# Reading a bilayer breakdown distribution backwards

A capacitor dielectric consists of an SiO₂ layer (layer 1) and a Si₃N₄ layer (layer 2). Its breakdown distribution bends at a knee, and the readings on both sides of the knee contain the wear-out parameters of both layers. The task is to extract them and to find how far errors in the readings move them.

## The problem

The oxide is 3 nm thick. The nitride thickness is a whole number of nanometres from 1 to 4, but which one is unknown. The readings below are made for this exercise. They stand for the output of a percolation calculation whose parameters are withheld, and they are rounded to two decimals. With $F$ the fraction of capacitors broken down by time $t$, each reading is the Weibit

$$W=\ln[-\ln(1-F)].$$

| Reading $j$ | Area $A_j$ (cm²) | Time $t_j$ (s) | $W_j$ |
|---|---|---|---|
| 1 | 1 | 30 | −5.44 |
| 2 | 1 | 100 | −0.83 |
| 3 | 0.01 | 300 | −2.11 |
| 4 | 0.0001 | 2000 | −3.09 |
| 5 | 0.0001 | 20000 | 1.05 |
| 6 | 0.01 | 150 | −4.06 |

Readings 1 to 5 serve for the inference. Reading 6 is kept back as a check.

## The model

Divide the stack into cubic cells of assumed edge $a=$ 1 nm. A capacitor of area $A$ then has $N=A/a^2$ columns, each with $n_1$ oxide cells and $n_2$ nitride cells. The oxide thickness gives $n_1=3$.

Cells become defective independently. A cell of layer $i$ is defective by time $t$ with probability

$$\lambda_i=1-e^{-x_i},\qquad x_i=(t/\tau_i)^{\alpha_i}.$$

A column breaks down when all its cells are defective, which has probability $p=\lambda_1^{n_1}\lambda_2^{n_2}$. The capacitor survives if every column survives, so $1-F=(1-p)^N$ and

$$W=\ln N+\ln[-\ln(1-p)].$$

For $p\ll1$, $-\ln(1-p)$ tends to $p$, which gives

$$W=\ln N+n_1\ln\lambda_1+n_2\ln\lambda_2 .$$

Take the nitride to be the layer that wears out first, $\tau_2\ll\tau_1$. Step 4 tests this against the opposite order, $\tau_1\ll\tau_2$.

### Slopes and knee

Differentiation gives the local slope

$$\frac{dW}{d\ln t}=\sum_{i=1}^{2} n_i\alpha_i\,\frac{x_i}{e^{x_i}-1}.$$

The fraction tends to 1 for $x_i\to0$ and to 0 for $x_i\to\infty$. Hence:

- for $t\ll\tau_2$ the slope is $\alpha_1n_1+\alpha_2n_2$;
- for $\tau_2\ll t\ll\tau_1$ the slope is $\alpha_1n_1$.

The two straight lines are $\ln N+n_1\alpha_1\ln(t/\tau_1)+n_2\alpha_2\ln(t/\tau_2)$ and $\ln N+n_1\alpha_1\ln(t/\tau_1)$. They cross at $t=\tau_2$. The area enters through $\ln N$ alone, so a change from $A$ to $A'$ shifts the whole curve vertically by $\ln(A'/A)$ and leaves the knee at the same time.

## Step 1: remove the area

Subtract $\ln N_j$ from each reading:

$$G_j=W_j-\ln(A_j/a^2).$$

The values $G_j$ from all three areas lie on one curve, $G=n_1\ln\lambda_1+n_2\ln\lambda_2$.

## Step 2: the oxide from the late readings

Take readings 4 and 5 to lie between $\tau_2$ and $\tau_1$, a premise checked below. There $G=b_1\ln(t/\tau_1)$ with $b_1=\alpha_1n_1$. Write $L_{jk}=\ln(t_j/t_k)$. Then

$$b_1=\frac{G_5-G_4}{L_{54}},\qquad \alpha_1=\frac{b_1}{n_1},\qquad \ln\tau_1=\ln t_4-\frac{G_4}{b_1}.$$

The readings give $b_1=$ 1.80, $\alpha_1=$ 0.599 and $\tau_1=$ 4.07 × 10⁹ s.

## Step 3: isolate the nitride

Extend the late line back to the time $t_j$ of an earlier reading and subtract it. With $s_j=L_{j4}/L_{54}$ the remainder is

$$R_j=G_j-(1-s_j)G_4-s_jG_5 .$$

The oxide term cancels, since it is linear in $\ln t$ for $t\ll\tau_1$. What is left is $R_j=n_2\ln\lambda_2(t_j)$. The values are $R_1=$ −4.01, $R_2=$ −1.56 and $R_3=$ −0.214.

## Step 4: count the nitride cells

For a trial cell number $n$, solve $R_j=n\ln(1-e^{-x})$ for $x$ and take its logarithm:

$$x_j(n)=-\ln\!\left(1-e^{R_j/n}\right),\qquad y_j(n)=\ln x_j(n).$$

If $n=n_2$, then $y_j=\alpha_2\ln(t_j/\tau_2)$, a straight line in $\ln t$. The difference between the slopes of its two segments tests this:

$$K(n)=\frac{y_3-y_2}{L_{32}}-\frac{y_2-y_1}{L_{21}}.$$

At the true cell number and with error-free readings, $K=0$. The table lists $K$ with the largest first-order change $B_K$ that rounding can cause, which is derived below.

| $n$ | $K(n)$ | $B_K(n)$ |
|---|---|---|
| 1 | -0.346 | 0.040 |
| 2 | 0.004 | 0.029 |
| 3 | 0.091 | 0.025 |
| 4 | 0.126 | 0.022 |

Of the four candidates, $n=2$ alone has $|K|<B_K$. Thus $n_2=2$, and the nitride is 2 nm thick.

In the opposite order, $\tau_1\ll\tau_2$, the late line would belong to the nitride and $R_j$ to the oxide. Then $|K|$ would have to lie within $B_K$ at $n=n_1=3$. The table shows that it doesn't, so the nitride is the layer that wears out first.

## Step 5: the nitride parameters

With $n=2$, the outer readings 1 and 3 fix the line:

$$\alpha_2=\frac{y_3-y_1}{L_{31}},\qquad \ln\tau_2=\ln t_1-\frac{y_1}{\alpha_2}.$$

This gives $\alpha_2=$ 1.20 and $\tau_2=$ 150 s. The slope for $t\ll\tau_2$ is therefore $b_1+n_2\alpha_2=$ 4.20, against 1.80 beyond the knee.

The curve of $G$ passes below the crossing of the two straight lines at $\tau_2$ as it turns from the steeper line to the flatter one. It is drawn against time for $n_1=3$ and $n_2=2$ with the inferred $\alpha_1=$ 0.599, $\tau_1=$ 4.07 × 10⁹ s, $\alpha_2=$ 1.20 and $\tau_2=$ 150 s. The points are the values $G_j$ of readings 1 to 5, which lie on this one curve although they come from three different areas.

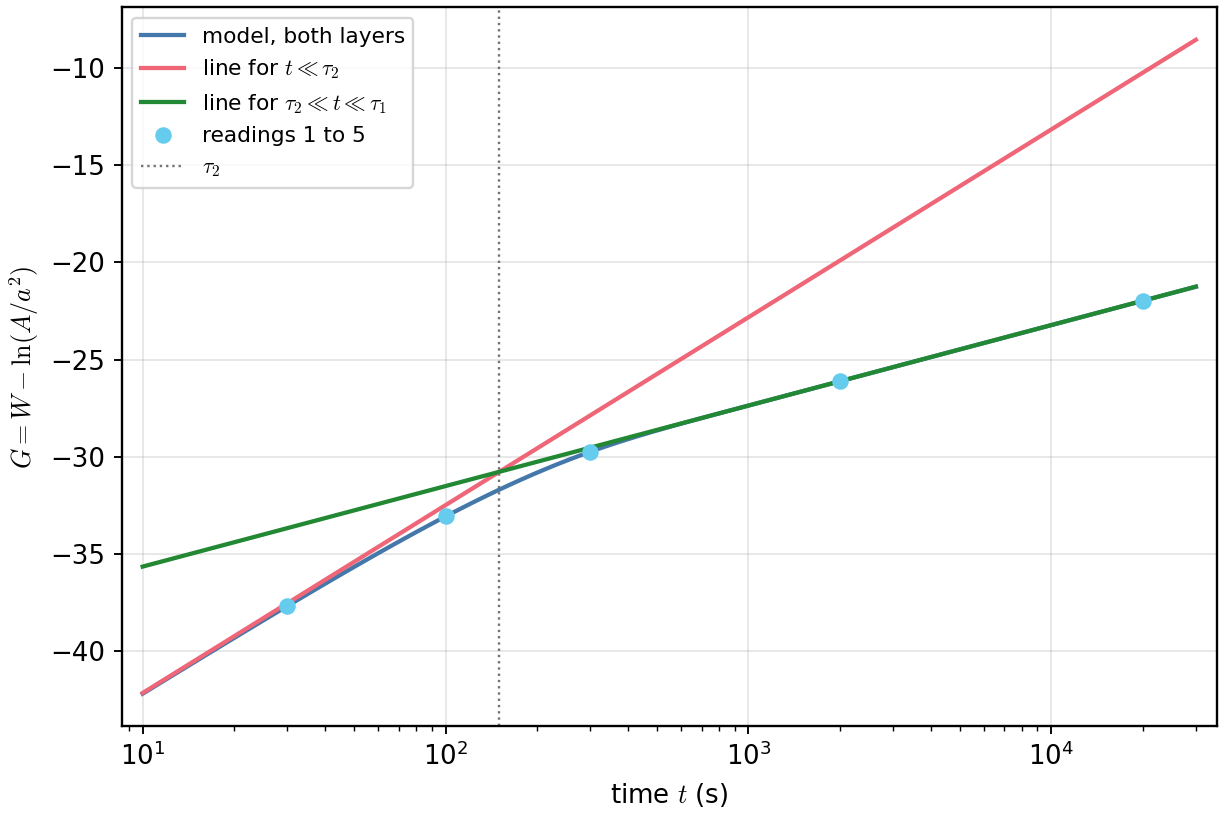

## How errors in the readings carry through

Let reading $j$ be off by $\varepsilon_j$, with $|\varepsilon_j|\le\varepsilon$. Rounding to two decimals means $\varepsilon=$ 0.005. Areas, times and cell edge are taken as free of error.

**Oxide.** The slope $b_1$ changes by $(\varepsilon_5-\varepsilon_4)/L_{54}$, so its error is at most $2\varepsilon/L_{54}$. For $\alpha_1$ this is divided by $n_1$.

The time $\tau_1$ is where the late line reaches $G=0$. Define $s_\tau=\ln(\tau_1/t_4)/L_{54}$. The line moves at that point by $(1-s_\tau)\varepsilon_4+s_\tau\varepsilon_5$, and division by the slope gives, to first order,

$$\delta\ln\tau_1=-\frac{(1-s_\tau)\varepsilon_4+s_\tau\varepsilon_5}{b_1},\qquad |\delta\ln\tau_1|\le\varepsilon\,\frac{|1-s_\tau|+|s_\tau|}{b_1}.$$

Here $s_\tau=$ 6.31: on the $\ln t$ scale, $\tau_1$ lies that many intervals $L_{54}$ beyond reading 4, so the errors of readings 4 and 5 enter the line there with the factors −5.31 and 6.31.

**Nitride.** The remainder is linear in the readings, so

$$\delta R_j=\varepsilon_j-(1-s_j)\varepsilon_4-s_j\varepsilon_5 .$$

From $R=n\ln(1-e^{-x})$ and $y=\ln x$ follows the sensitivity

$$g_j=\frac{dy_j}{dR_j}=\frac{e^{x_j}-1}{n\,x_j}.$$

It grows with $x_j$: well after the knee $R_j$ is close to zero, and a small error in it means a large error in $y_j$. For $n=2$ it is 0.538 at reading 1 and 1.93 at reading 3.

Each nitride result $q$ changes by $\delta q=\sum_j k_j\,\delta R_j$. With $u=\ln(\tau_2/t_1)/L_{31}$ the coefficients are:

| $q$ | $k_1$ | $k_2$ | $k_3$ |
|---|---|---|---|
| $K$ | $g_1/L_{21}$ | $-g_2(1/L_{21}+1/L_{32})$ | $g_3/L_{32}$ |
| $\alpha_2$ | $-g_1/L_{31}$ | 0 | $g_3/L_{31}$ |
| $\ln\tau_2$ | $-(1-u)g_1/\alpha_2$ | 0 | $-u\,g_3/\alpha_2$ |

Readings 4 and 5 enter every $R_j$, so their contributions must be added with sign before absolute values are taken. The bound is

$$B_q=\varepsilon\left[\sum_j|k_j|+\Big|\sum_jk_j(1-s_j)\Big|+\Big|\sum_jk_js_j\Big|\right].$$

The complete result, with first-order bounds due to rounding, is:

| Parameter | Value | Largest error |
|---|---|---|
| $\alpha_1$ | 0.599 | 0.0014 |
| $\tau_1$ | 4.07 × 10⁹ s | 3.2 % |
| $n_2$ | 2 | none among the candidates |
| $\alpha_2$ | 1.20 | 0.011 |
| $\tau_2$ | 150 s | 2.4 % |

The assumed cell edge also affects $\tau_1$. At fixed readings and fixed $b_1$, $G_4$ contains $2\ln a$, so $\tau_1\propto a^{-2/b_1}$. In $R_j$ the terms with $a$ cancel, so for a given $n_2$ the values of $\alpha_2$ and $\tau_2$ don't depend on it.

## Checking the premises

**Rare column failure.** $p$ rises with time and is largest at reading 5, where it is 2.9 × 10⁻¹⁰. The replacement of $-\ln(1-p)$ by $p$ changes $W$ by at most $-\ln(1-p)$, which is far below $\varepsilon$.

**Late readings before $\tau_1$.** The identity

$$\frac{1-e^{-x}}{x}=e^{-x/2}\,\frac{\sinh(x/2)}{x/2}$$

shows that replacing $\lambda_1$ by $x_1$ raises $W$ by at most $n_1x_1/2$. At reading 5 this is 9.9 × 10⁻⁴, below $\varepsilon$.

**Late readings after $\tau_2$.** At reading 4 the neglected nitride term $n_2|\ln\lambda_2|$ is 4.4 × 10⁻¹⁰, also below $\varepsilon$.

**The reading kept back.** With the inferred parameters the model gives $W_6=$ -4.064, which agrees with the listed −4.06 to within $\varepsilon$. Readings 1 to 5 are likewise reproduced to within $\varepsilon$.

## When the readings come from counted capacitors

Suppose $M$ independent capacitors are stressed and the broken ones are counted at time $t$. The counted fraction has variance $F(1-F)/M$. Since $dW/dF=-1/[(1-F)\ln(1-F)]$, the standard deviation of $W$ is, to first order,

$$\sigma_W=\frac{1}{\sqrt M}\,\frac{\sqrt{e^{e^{W}}-1}}{e^{W}} .$$

To bring $\sigma_W$ down to the rounding half-width 0.005 at reading 1 would take 9.2 × 10⁶ capacitors. If the five readings come from separate samples, with standard deviations $\sigma_j$ small enough for the first-order treatment, their errors are independent and the contributions add in quadrature:

$$\sigma_q^2=\sum_{j=1}^{3}k_j^2\sigma_j^2+\Big[\sum_jk_j(1-s_j)\Big]^2\sigma_4^2+\Big[\sum_jk_js_j\Big]^2\sigma_5^2 .$$